PROBLEM

A model of lithium metal has nuclei of charge Ze, with Z = 3, fixed on a body-centred cubic lattice with two atoms per cube and an assumed cube edge a = 0.35 nm. Each atom gives one electron to a uniform valence gas. It keeps two electrons of opposite spin in the 1s orbital

ψ(r) = (κ³/π)^(1/2) exp(−κr),  κ = ζ/a₀,

where a₀ = 0.0529 nm is the Bohr radius and the exponent is assumed to be ζ = 2.7. The electrons are in their ground state. The valence gas and the individual cores are treated as independent groups, with no exchange or correlation between them. The numerical results belong to this model.

Unpolarised X-rays of wavelength λ = 0.07 nm are scattered through the angles 2θ = 1°, 10°, 20° and 60°.

(a) Taking the valence electrons as non-interacting, find the valence and core parts of the incoherent scattering function, and the incoherent cross-section per atom.

(b) Recalculate the valence part at the smallest angle with Coulomb screening included.

(c) Apply the result for the non-interacting gas locally to a neutral Thomas-Fermi atom; this defines the Heisenberg-Bewilogua atom. Find how its incoherent scattering function and its form factor scale with Z. Evaluate the former for Z = 3 with the assumed screening function φ(ξ) = (1 + βξ)⁻², where ξ is the reduced Thomas-Fermi radius and β is fixed by neutrality.

Conventions. Units are SI, the electron has mass m and charge −e, and the scattering vector has length q = (4π/λ) sin θ. Scattering is treated non-relativistically in the first Born approximation. The photon energy is taken to lie far above the binding energies and the energy transfers, so that each electron scatters with the Thomson amplitude and the angle fixes q. The detector accepts all outgoing energies.

SOLUTION

Step 1. Separate the incoherent part

The amplitudes from N electrons add with their phases, so the wave couples to the operator ρ = Σⱼ exp(iq·rⱼ). The transition from the ground state |0⟩ to a state |ν⟩ has the weight |⟨ν|ρ|0⟩|². The term ν = 0 is the coherent scattering, with amplitude f = ⟨0|ρ|0⟩. The remaining terms define the incoherent scattering function, and completeness of the states sums them:

S(q) = Σ(ν ≠ 0) |⟨ν|ρ|0⟩|² = ⟨0|ρ†ρ|0⟩ − |f|².  (1)

The incoherent cross-section is

dσ/dΩ = rₑ² P S,  P = (1 + cos² 2θ)/2,  (2)

where rₑ = e²/(4πε₀mc²) = 2.82 × 10⁻¹⁵ m. Equation (1) is a variance, and variances of independent quantities add. The valence gas and the cores can therefore be treated one at a time.

Predict: if the electrons fill N orthonormal spin orbitals, does the exclusion principle raise S or lower it?

It lowers S by closing final states. Acting on a Slater determinant, ρ either leaves it unchanged or moves one electron from an occupied spin orbital i to an empty one. Since exp(iq·r) has unit modulus, the squared matrix elements from i to all spin orbitals, empty and occupied, sum to 1. Subtracting the occupied ones and summing over i gives

S = N − Σ(i, j occupied) |⟨j|exp(iq·r)|i⟩|².  (3)

The terms with i = j remove the scattering that leaves an electron in its own orbital. Those with i ≠ j remove the transitions blocked by the exclusion principle; they vanish between opposite spins.

Step 2. Block transitions in the Fermi sphere

A non-interacting gas of density n fills the plane waves with |k| < k_F, two electrons to each, so that k_F = (3π²n)^(1/3). For q ≠ 0 the operator exp(iq·r) takes k to k + q and keeps the spin. The double sum in (3) thus counts the electrons for which k and k + q both lie in the Fermi sphere.

Predict: what region of k-space do these electrons fill, and at what q does it disappear?

They fill the lens shared by two spheres of radius k_F whose centres are q apart, and the lens disappears at q = 2k_F. It consists of two caps of height d = k_F − q/2, each of volume πd²(3k_F − d)/3. Divide by the volume 4πk_F³/3 of the sphere and put x = q/k_F. The blocked fraction is

d²(3k_F − d)/(2k_F³) = (1 − x/2)²(1 + x/4) = 1 − 3x/4 + x³/16.  (4)

By (3), the incoherent scattering per electron, s₀ = S/N, is

s₀(x) = 3x/4 − x³/16 for 0 < x < 2,
s₀(x) = 1 for x ≥ 2.  (5)

The two branches meet at x = 2 with the same value and with zero slope. For the model metal,

n = 2/a³ = 46.6 nm⁻³,  k_F = 11.1 nm⁻¹.

Blocking ends where sin θ = k_Fλ/(2π), that is, at 2θ = 14.3°.

Step 3. Add the 1s² core

Predict: which terms of the double sum in (3) survive for two electrons of opposite spin in one orbital? Will S start linearly in q, as it does in (5)?

The two diagonal terms survive. Each is the square of the one-electron form factor. Averaging exp(iq·r) over directions gives sin(qr)/(qr), so

f₁ = (4κ³/q) ∫₀^∞ r exp(−2κr) sin(qr) dr = [1 + q²/(4κ²)]⁻².

Here the integral equals 4κq/(4κ² + q²)². Equation (3) now gives

S_core = 2(1 − f₁²) = 2{1 − [1 + q²/(4κ²)]⁻⁴}.  (6)

Expanding for q ≪ 2κ gives S_core ≈ 2q²/κ², so the core starts quadratically. Its scale is 2κ = 102 nm⁻¹, compared with 2k_F = 22.3 nm⁻¹ for the valence gas.

Step 4. Put in the numbers for part (a)

With one valence electron per atom, the total per atom is S = s₀ + S_core. At 2θ = 10°,

q = (4π/0.07 nm) sin(5.0°) = 15.6 nm⁻¹,
x = (15.6 nm⁻¹)/(11.1 nm⁻¹) = 1.40,
s₀ = 0.880,
f₁ = 0.9546,  S_core = 0.178,
S = 1.06.

With P = 0.985, equation (2) gives

dσ/dΩ = (7.94 × 10⁻³⁰ m²) × 0.985 × 1.06 = 8.27 × 10⁻³⁰ m² per steradian.

Predict: at which of the four angles do the two core electrons contribute more than the single valence electron?

The same steps at each angle give these values per atom:

2θ | q (nm⁻¹) | x | s₀ | S_core | S | dσ/dΩ (m²/sr)
1° | 1.57 | 0.141 | 0.105 | 0.00188 | 0.107 | 8.51 × 10⁻³¹
10° | 15.6 | 1.40 | 0.880 | 0.178 | 1.06 | 8.27 × 10⁻³⁰
20° | 31.2 | 2.80 | 1 | 0.600 | 1.60 | 1.20 × 10⁻²⁹
60° | 89.8 | 8.06 | 1 | 1.80 | 2.80 | 1.39 × 10⁻²⁹

The core contributes more at the largest angle, and the valence electron at the other three. By (6), S_core reaches 1 at q = 2κ(2^(1/4) − 1)^(1/2) = 44.4 nm⁻¹, where the valence part has already saturated.

Step 5. Include Coulomb screening, part (b)

Let the potential energy depend on positions and not on momenta, and let the ground state be invariant under time reversal. The f-sum rule then states that

Σ(ν) (E_ν − E₀) |⟨ν|ρ|0⟩|² = Nħ²q²/(2m).  (7)

It holds with or without the Coulomb interaction. Define the mean excitation energy Ē with the weights that appear in (1). The left side of (7) is then ĒS, so

S/N = ħ²q²/(2mĒ).  (8)

For the non-interacting gas at small q, (5) and (8) give Ē ≈ 2ħ²k_F q/(3m). The linear start of s₀ thus corresponds to a mean excitation energy that vanishes in proportion to q.

Predict: what power of q results if Ē stays finite as q → 0?

The power is q², and the Coulomb force supplies such an energy. Treat the ions as a uniform, unpolarisable positive background, and give the electrons a small longitudinal displacement η of long wavelength. The polarisation −neη produces the electric field neη/ε₀, and hence the force −ne²η/ε₀ on each electron. This restoring force is independent of the wavelength and gives oscillations at the plasma frequency

ω_p = [ne²/(ε₀m)]^(1/2).

Take as the premise for q ≪ k_F that this plasma oscillation carries the whole weight in (1) and (7). Then Ē = ħω_p, and (8) gives the screened value per electron,

s_p = ħq²/(2mω_p).  (9)

In the model ħω_p = 8.02 eV. At 2θ = 1° we have x = 0.141 and ħ²q²/(2m) = 0.0935 eV, so

s_p = (0.0935 eV)/(8.02 eV) = 0.0117.

The unscreened value is s₀ = 0.105, which corresponds to Ē = 0.888 eV. Screening raises the mean excitation energy by a factor of 9.03 and lowers the valence scattering by the same factor. The total per atom becomes S = 0.0135, and the cross-section becomes 1.08 × 10⁻³¹ m²/sr.

Predict: does the core's share of S vanish as q → 0?

Without screening it does, because q² falls faster than q. With screening both parts are quadratic, and their ratio tends to a constant:

S_core/s_p → 4mω_p/(ħκ²) = 0.162.

At 2θ = 1° screening raises the core's share of the total from 1.76% to 13.9%.

Step 6. Build the Heisenberg-Bewilogua atom, part (c)

The premise is now that each volume element of an atom scatters like a piece of non-interacting gas with its own Fermi wave number k_F(r) and density n(r) = k_F³/(3π²):

S_HB = ∫ n(r) s₀(q/k_F(r)) d³r.  (10)

In the neutral Thomas-Fermi atom, ħ²k_F²/(2m) = eV(r). Write the electrostatic potential as V = Zeφ/(4πε₀r). With a₀ = 4πε₀ħ²/(me²), this gives k_F² = 2Zφ/(a₀r). Put r = bξ and choose

b = (1/2)(3π/4)^(2/3) a₀ Z^(−1/3).

Poisson's equation, ∇²V = en/ε₀ for r > 0, then becomes φ″ = φ^(3/2)/ξ^(1/2), with φ(0) = 1 and φ(∞) = 0. Neither the equation nor its boundary conditions contain Z.

Predict: the atom's radius scales as Z^(−1/3). Does k_F scale as the inverse of that radius?

It does not, because the number of electrons grows as well. The density scales as Z/b³, or Z², and its cube root as Z^(2/3). Explicitly,

k_F = k₀g(ξ),  g = (φ/ξ)^(1/2),  k₀ = 2[4/(3π)]^(1/3) Z^(2/3)/a₀.

The number of electrons in a shell is 4πr²n dr = Zg³ξ² dξ, so neutrality requires ∫₀^∞ g³ξ² dξ = 1.

Put w = q/(2k₀), so that the local value of x is 2w/g. The function g falls from infinity to zero, and blocking acts inside the radius ξ₀ at which g(ξ₀) = w. Inserting the blocked fraction (4) in (10) gives

S_HB/Z = 1 − ∫₀^ξ₀ (g − w)²(g + w/2) ξ² dξ.  (11)

The form factor is the Fourier transform of the same density:

f/Z = ∫₀^∞ g³ξ² [sin(qbξ)/(qbξ)] dξ.  (12)

In (11), q and Z enter through w, so S_HB/Z is the same function of qa₀Z^(−2/3) for every Z. In (12) they enter through qb, so f/Z is the same function of qa₀Z^(−1/3) for every Z. The form factor compares q with the inverse size of the atom, while the incoherent function compares it with the local Fermi wave number.

Predict: if Z is multiplied by 8, how must q change to keep each ratio fixed?

It must be doubled for f/Z and multiplied by 4 for S_HB/Z.

Step 7. Evaluate the atom for Z = 3

Use the assumed function φ = (1 + βξ)⁻² in place of the solution of the Thomas-Fermi equation, and substitute t = (βξ)^(1/2). Then

g³ξ² dξ = 2β^(−3/2) t² dt/(1 + t²)³.

The integral of t²/(1 + t²)³ from 0 to ∞ is π/16, so neutrality fixes β = (π/8)^(2/3) = 0.536. This value is independent of Z, and the scaling laws are preserved. The ratio u = w/g becomes

u = vt(1 + t²),  v = w/β^(1/2) = 6^(1/3) qa₀/(4Z^(2/3)),

and (11) takes the form

S_HB/Z = 1 − (16/π) ∫₀^t₀ (1 − u)²(1 + u/2) t² dt/(1 + t²)³,  (13)

where t₀ solves vt₀(1 + t₀²) = 1.

Predict: at small angles, will this atom scatter more or less than the unscreened valence gas plus core of part (a)?

Solving for t₀ and integrating (13) numerically gives:

2θ | v | t₀ | S_HB | S from part (a)
1° | 0.0181 | 3.72 | 0.433 | 0.107
10° | 0.181 | 1.58 | 1.71 | 1.06
20° | 0.360 | 1.17 | 2.23 | 1.60
60° | 1.04 | 0.667 | 2.80 | 2.80

The Heisenberg-Bewilogua atom scatters more at the first three angles. In (10) every volume element, including those near the nucleus, starts linearly in q, whereas the bound pair in (6) starts quadratically. The atom also has a dilute outer region, ξ > ξ₀, in which no transition is blocked.

At 2θ = 60° the two results differ by 0.25%. As q → ∞, t₀ tends to zero in (13), while s₀ = 1 and S_core tends to 2. Both descriptions therefore reach S = Z, and by (2) the atom then scatters incoherently as 3 separate Thomson electrons.

The Heisenberg-Bewilogua atom is compared in the figure with the unscreened valence gas plus core of part (a), as functions of 2θ for Z = 3 and λ = 0.07 nm. The total of part (a) rises in two stages: the valence part starts linearly and saturates at 2θ = 14.3°, where q = 2k_F, while the core starts quadratically and supplies all the further growth. The atom's curve lies well above this total at small angles, but the two nearly coincide from about 60° onwards as both approach Z.

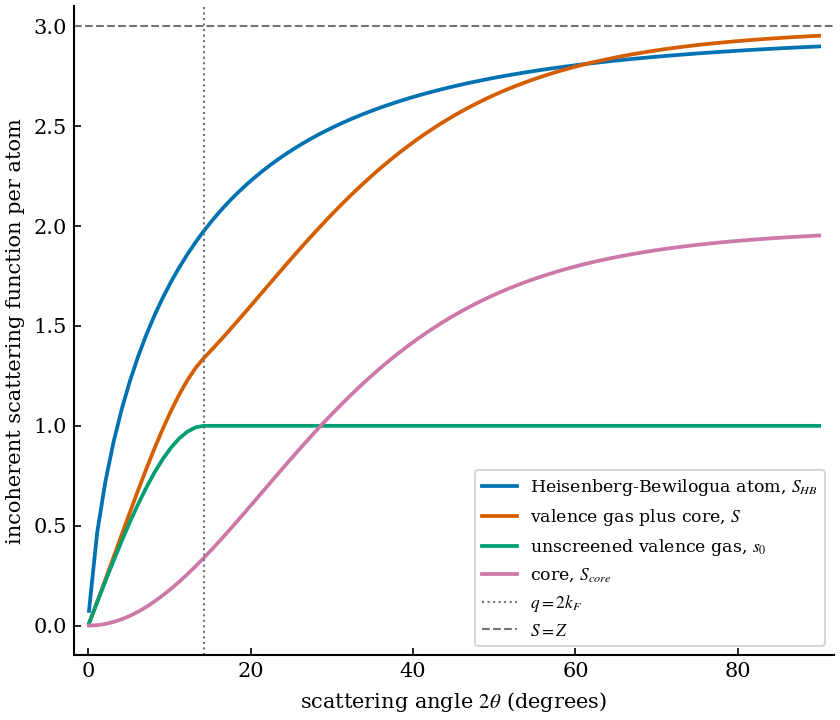

